# Projecting a lattice ground state with one random walker

A Markov chain on lattice configurations, together with a product of past weights, gives the ground-state energy of a Hamiltonian whose off-diagonal elements are non-positive. The derivation stops at each **Predict** for you to write down the next step before reading on.

## 1. Premises and conventions

Configurations $x$ form a finite set with at least two members and label an orthonormal basis. The premises are:

1. $H$ is real and symmetric, and $H_{x'x}\le 0$ for $x'\ne x$.
2. Any two configurations are linked by a chain of non-zero off-diagonal elements of $H$.
3. The constant $\Lambda$ satisfies $\Lambda>H_{xx}$ for every $x$.
4. The guiding function satisfies $\psi(x)>0$ for every $x$. It need not be normalised.

In every matrix the right index is the starting configuration and the left index is the arrival. Write

$$A=\Lambda\,\mathbb 1-H,\qquad H\varphi_k=E_k\varphi_k,\qquad E_0\le E_1\le\dots$$

with orthonormal real $\varphi_k$. The eigenvalues of $A$ are $\Lambda-E_k$.

**Predict.** What do the premises say about the signs of the elements of $A$, and which theorem then applies?

Off the diagonal, $A_{x'x}=-H_{x'x}\ge0$ by premise 1. On the diagonal, $A_{xx}=\Lambda-H_{xx}>0$ by premise 3. Premise 2 makes $A$ irreducible, and its positive diagonal then makes it primitive. The Perron–Frobenius theorem for primitive matrices gives three facts:

- the largest eigenvalue, $\Lambda-E_0$, is positive and non-degenerate;
- its eigenvector can be chosen with $\varphi_0(x)>0$ for every $x$;
- every other eigenvalue obeys $|\Lambda-E_k|<\Lambda-E_0$.

Repeated multiplication by $A$ therefore projects onto $\varphi_0$. The remaining task is to carry out that multiplication by random sampling.

## 2. From the Hamiltonian to a transition probability

Define the importance-sampled propagator

$$G(x',x)=\psi(x')\,A_{x'x}\,\frac{1}{\psi(x)} .$$

Its elements are non-negative, but a column need not sum to one, so $G$ is not yet a transition probability.

**Predict.** Sum $G(x',x)$ over the arrival $x'$. Which familiar quantity appears?

Insert $A_{x'x}=\Lambda\delta_{x'x}-H_{x'x}$:

$$b(x)\equiv\sum_{x'}G(x',x)=\Lambda-\sum_{x'}\frac{\psi(x')H_{x'x}}{\psi(x)}=\Lambda-e_L(x),$$

where the local energy is

$$e_L(x)=\sum_{x'}\frac{\psi(x')H_{x'x}}{\psi(x)}=\frac{(H\psi)(x)}{\psi(x)} .$$

The last equality uses the symmetry of $H$. The sum $b(x)$ contains the positive term $G(x,x)=A_{xx}$, so $b(x)>0$ and division by it is allowed:

$$G(x',x)=p(x'|x)\,b(x),\qquad p(x'|x)=\frac{G(x',x)}{b(x)},\qquad \sum_{x'}p(x'|x)=1 .$$

The factor $p$ moves the walker, and the factor $b$ is a weight to be remembered.

Two identities will be used below. Multiplying the definitions by $\psi(x)$ gives

$$e_L(x)\psi(x)=(H\psi)(x),\qquad b(x)\psi(x)=(A\psi)(x). \tag{1}$$

## 3. The density visited by the walker

**Predict.** A natural guess for the stationary density of $p$ is $\psi^2$. Test it by looking for a density $\pi$ that makes $p(x'|x)\pi(x)$ symmetric in $x$ and $x'$. Does the guess survive?

Write out the flow from $x$ to $x'$:

$$p(x'|x)\,\pi(x)=\frac{\psi(x')A_{x'x}}{\psi(x)\,b(x)}\,\pi(x).$$

The denominator has to be cancelled and a factor $\psi(x)$ has to remain. This requires

$$\pi(x)=\frac{\psi(x)^2\,b(x)}{Z},\qquad Z=\sum_x\psi(x)^2b(x)=\psi^{T}A\psi ,$$

where the last form of $Z$ follows from (1). The flow becomes $\psi(x')A_{x'x}\psi(x)/Z$, which is symmetric because $A$ is. Detailed balance therefore holds, and summing it over $x$ gives

$$\sum_x p(x'|x)\pi(x)=\sum_x p(x|x')\pi(x')=\pi(x').$$

So $\pi$ is stationary. The chain is irreducible because $p(x'|x)>0$ wherever $A_{x'x}>0$, and an irreducible finite chain has one stationary density. The guess $\psi^2$ thus fails whenever $b$ varies with $x$.

## 4. Restoring the discarded weights

The walker generates $x_0,x_1,x_2,\dots$ with $p$ alone. To recover the action of $G$, attach to the configuration $x_n$ the **correcting factor**

$$G_n^{p}=\prod_{j=1}^{p}b(x_{n-j}),\qquad G_n^0=1 .$$

Here the superscript $p$ is the number of remembered steps, and $p(\cdot|\cdot)$ with arguments is the transition probability. The estimator from a run of $N$ steps is

$$\mathcal E_{p,N}=\frac{\sum_{n=p}^{N}G_n^{p}\,e_L(x_n)}{\sum_{n=p}^{N}G_n^{p}} .$$

**Predict.** For $p=2$ the walker has passed through $x_{n-2},x_{n-1},x_n$. Which of the three configurations contribute a factor $b$?

The factor is $b(x_{n-1})b(x_{n-2})$. The current $b(x_n)$ is absent, because it belongs to the step that leaves $x_n$.

Hold $p$ fixed and let $N\to\infty$. The law of large numbers for irreducible finite Markov chains applies to any function of $p+1$ successive configurations. Numerator and denominator, each divided by the number of terms, tend with probability one to their stationary averages. Hence $\mathcal E_{p,N}\to E^{(p)}$, with

$$E^{(p)}=\frac{\langle G^p e_L\rangle}{\langle G^p\rangle}.$$

Relabel the window as $x_0,\dots,x_p$. Its stationary probability is $\pi(x_0)\prod_{i=0}^{p-1}p(x_{i+1}|x_i)$, and its correcting factor is $\prod_{i=0}^{p-1}b(x_i)$.

**Predict.** Combine each $b(x_i)$ with the transition that leaves $x_i$. What happens to the guiding functions along the path?

Each pair is $b(x_i)p(x_{i+1}|x_i)=G(x_{i+1},x_i)$. The product telescopes:

$$\prod_{i=0}^{p-1}G(x_{i+1},x_i)=\frac{\psi(x_p)}{\psi(x_0)}\prod_{i=0}^{p-1}A_{x_{i+1}x_i}.$$

Multiply by $\pi(x_0)=\psi(x_0)^2b(x_0)/Z$ and use (1) for $\psi(x_0)b(x_0)$. Summing over $x_0,\dots,x_{p-1}$ turns the product of elements into a matrix power. The weighted density of the final configuration $x$ is

$$\frac{1}{Z}\,\psi(x)\,\big(A^{p}A\psi\big)(x)=\frac1Z\,\psi(x)\big(A^{p+1}\psi\big)(x). \tag{2}$$

There are $p$ remembered steps, but $p+1$ powers of $A$. The extra power comes from the factor $b$ in the stationary density.

Sum (2) over $x$ for the denominator. For the numerator, multiply by $e_L(x)$ first and use $e_L\psi=H\psi$. Then $Z$ cancels in the ratio:

$$\boxed{E^{(p)}=\frac{\psi^{T}H A^{p+1}\psi}{\psi^{T}A^{p+1}\psi}} \tag{3}$$

**Predict.** Does $p=0$, an average without weights, return the variational energy $\bar E=\psi^TH\psi/\psi^T\psi$?

Set $\sigma^2=\psi^TH^2\psi/\psi^T\psi-\bar E^2$. Equation (3) with $p=0$ gives

$$E^{(0)}=\frac{\Lambda\bar E-\bar E^2-\sigma^2}{\Lambda-\bar E}=\bar E-\frac{\sigma^2}{\Lambda-\bar E}.$$

The denominator is positive because $\Lambda-\bar E=Z/\psi^T\psi$. The unweighted average therefore lies below $\bar E$ when $\sigma^2>0$: the density $\psi^2b$ favours configurations of low local energy.

## 5. Many remembered steps

Expand $\psi=\sum_kc_k\varphi_k$. Since $\psi$ and $\varphi_0$ are positive everywhere, $c_0=\sum_x\varphi_0(x)\psi(x)>0$. Define

$$\rho_k=\frac{\Lambda-E_k}{\Lambda-E_0},\qquad |\rho_k|<1\quad(k\ge1).$$

**Predict.** Subtract $E_0$ from (3). Which term of the numerator disappears?

The $k=0$ term carries $E_0-E_0$. Dividing numerator and denominator by $(\Lambda-E_0)^{p+1}$ leaves

$$E^{(p)}-E_0=\frac{\sum_{k\ge1}c_k^2\,(E_k-E_0)\,\rho_k^{\,p+1}}{c_0^2+\sum_{k\ge1}c_k^2\,\rho_k^{\,p+1}} . \tag{4}$$

Every term with $k\ge1$ tends to zero while $c_0^2$ stays positive. Therefore

$$\boxed{E_0=\lim_{p\to\infty}\ \lim_{N\to\infty}\frac{\sum_{n=p}^{N}G_n^{p}\,e_L(x_n)}{\sum_{n=p}^{N}G_n^{p}}}$$

The inner limit is the long run, and the outer limit is the long memory. The order matters in this derivation: the law of large numbers was used at fixed $p$.

## 6. When the variance vanishes

**Predict.** Suppose $\psi$ is proportional to $\varphi_0$. What does a run containing a single term return?

Now $H\psi=E_0\psi$, so $e_L(x)=E_0$ for every $x$. The estimator is

$$\mathcal E_{p,N}=\frac{\sum_nG_n^pE_0}{\sum_nG_n^p}=E_0$$

for every run, every $N\ge p$ and every $p\ge0$. Its variance is zero. The correcting factors do not fluctuate either, because $b(x)=\Lambda-E_0$ gives $G_n^p=(\Lambda-E_0)^p$.

The converse also holds. If $e_L(x)=\epsilon$ for every $x$, then $H\psi=\epsilon\psi$ with $\psi>0$. Taking the product with $\varphi_0$ gives $(\epsilon-E_0)\,c_0=0$, and $c_0>0$ forces $\epsilon=E_0$. Non-degeneracy then makes $\psi$ proportional to $\varphi_0$.

For any other guide the weights can spread. Measure the spread by

$$R_p=\frac{\langle G^p\rangle^2}{\langle (G^p)^2\rangle}\le1 .$$

The bound is the Cauchy–Schwarz inequality, with equality if and only if all windows of non-zero probability have the same weight.

**Predict.** How does the path sum for $\langle G^p\rangle$ change when the weight is squared?

Each step now carries $b^2p=Gb$ instead of $bp=G$. With $B$ the diagonal matrix of the values $b(x)$,

$$\langle G^p\rangle=\sum_x(G^p\pi)(x),\qquad \langle(G^p)^2\rangle=\sum_x\big((GB)^p\pi\big)(x). \tag{5}$$

On the right-hand sides $G^p$ and $(GB)^p$ are matrix powers.

## 7. A Heisenberg dimer of donor spins

Take a model of two donor electrons in a doped semiconductor, one on site A and one on site B. With dimensionless spin operators, antiferromagnetic exchange $J>0$ and Zeeman splittings $\epsilon_A$ and $\epsilon_B$,

$$H=J\,\mathbf S_A\cdot\mathbf S_B+\epsilon_AS_A^z+\epsilon_BS_B^z,\qquad \delta=\epsilon_A-\epsilon_B>0 .$$

Work in the sector of total $S^z=0$, so that $E_0$ denotes the lowest energy of this sector. There $S_B^z=-S_A^z$, and the Zeeman terms equal $+\delta/2$ on $|{\uparrow\downarrow}\rangle$ and $-\delta/2$ on $|{\downarrow\uparrow}\rangle$.

**Predict.** The exchange term connects these two states with the element $+J/2$. This violates premise 1. Which change of basis repairs it?

Reverse the sign of one basis state:

$$|1\rangle=|{\uparrow\downarrow}\rangle,\qquad |2\rangle=-|{\downarrow\uparrow}\rangle .$$

The diagonal elements are unchanged and the off-diagonal element changes sign:

$$H=\begin{pmatrix}-\tfrac J4+\tfrac\delta2&-\tfrac J2\\[2pt]-\tfrac J2&-\tfrac J4-\tfrac\delta2\end{pmatrix}.$$

With $\omega=\sqrt{J^2+\delta^2}$ the eigenvalues are

$$E_0=-\frac J4-\frac\omega2,\qquad E_1=-\frac J4+\frac\omega2 .$$

For the guide $\psi=(1,g)$ with $g>0$, the local energies are

$$e_L(1)=-\frac J4+\frac\delta2-\frac{gJ}{2},\qquad e_L(2)=-\frac J4-\frac\delta2-\frac{J}{2g}.$$

**Predict.** Find the $g$ that removes all fluctuations.

Equality of the two local energies requires $g-1/g=2\delta/J$. The positive root is

$$g_*=\frac{\delta+\omega}{J},$$

and substitution gives $e_L(1)=e_L(2)=E_0$, as Section 6 demands.

Now choose the singlet guide, $g=1$. In the chosen basis $(1,1)$ is proportional to $|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle$. Its local energies are $-3J/4\pm\delta/2$, so

$$b(1)=\Lambda+\frac{3J}4-\frac\delta2,\qquad b(2)=\Lambda+\frac{3J}4+\frac\delta2 .$$

Both moves between different configurations have $G=J/2$, hence $p(2|1)=J/(2b(1))$ and $p(1|2)=J/(2b(2))$.

To use (4) we need $\kappa=c_0^2/c_1^2$. The variational energy $\bar E=-3J/4$ is the average of $E_0$ and $E_1$ with weights $c_0^2$ and $c_1^2$. Therefore

$$\kappa=\frac{E_1-\bar E}{\bar E-E_0}=\frac{\omega+J}{\omega-J}.$$

With $E_1-E_0=\omega$ and $\rho=(\Lambda-E_1)/(\Lambda-E_0)\neq0$, equation (4) becomes

$$\boxed{E^{(p)}=E_0+\frac{\omega}{1+\kappa\,\rho^{-(p+1)}}} \tag{6}$$

## 8. Numerical illustration

The model parameters are an assumed exchange $J$ = 10 µeV, an assumed Zeeman difference $\delta$ = 7.50 µeV and an assumed shift $\Lambda$ = 10 µeV. The largest diagonal element of $H$ is 1.25 µeV, which is below $\Lambda$, so premise 3 holds.

The spectrum and the constants of (6) are

- $\omega$ = 12.5 µeV, $E_0$ = −8.75 µeV and $E_1$ = 3.75 µeV;
- $\rho$ = 0.333 and $\kappa$ = 9.

For the singlet guide the walker uses

- $b(1)$ = 13.75 µeV and $b(2)$ = 21.25 µeV;
- $p(2|1)$ = 0.364 and $p(1|2)$ = 0.235.

**Predict.** As $p$ grows, which way should the bias $E^{(p)}-E_0$ move?

Here $0<\rho<1$, so $\rho^{-(p+1)}$ grows with $p$ and (6) makes the bias fall. Equation (6) gives the energies and (5) gives the weight ratios:

| $p$ | $E^{(p)}$ (µeV) | $E^{(p)}-E_0$ (µeV) | $R_p$ |
|---|---|---|---|
| 0 | −8.3036 | 0.446 | 1 |
| 1 | −8.5976 | 0.152 | 0.961 |
| 2 | −8.6988 | 0.0512 | 0.905 |
| 4 | −8.7443 | 0.00571 | 0.798 |
| 6 | −8.7494 | 6.35 × 10⁻⁴ | 0.705 |

From $p=0$ to $p=6$ the bias shrinks by a factor of 703, while $R_p$ falls from 1 to 0.705. A longer memory thus buys a smaller bias at the price of less even weights in this model.

Replacing the singlet guide by $g_*$ = 2 gives local energies of −8.75 µeV on configuration 1 and −8.75 µeV on configuration 2. Both equal $E_0$, and a single sample with $p=0$ then returns the ground-state energy of the sector.

The plot below shows the long-run energy $E^{(p)}$ from (3) for the guide $\psi=(1,g)$ as $g$ varies, with $J$ = 10 µeV, $\delta$ = 7.50 µeV and $\Lambda$ = 10 µeV held fixed. All the curves touch $E_0$ at $g_*$. Away from $g_*$ the energy lies above $E_0$, and a longer memory brings it closer.

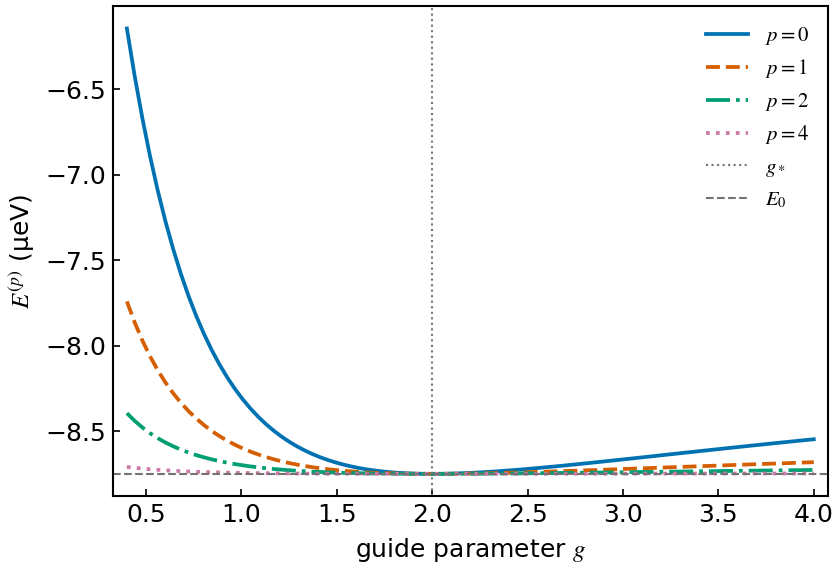

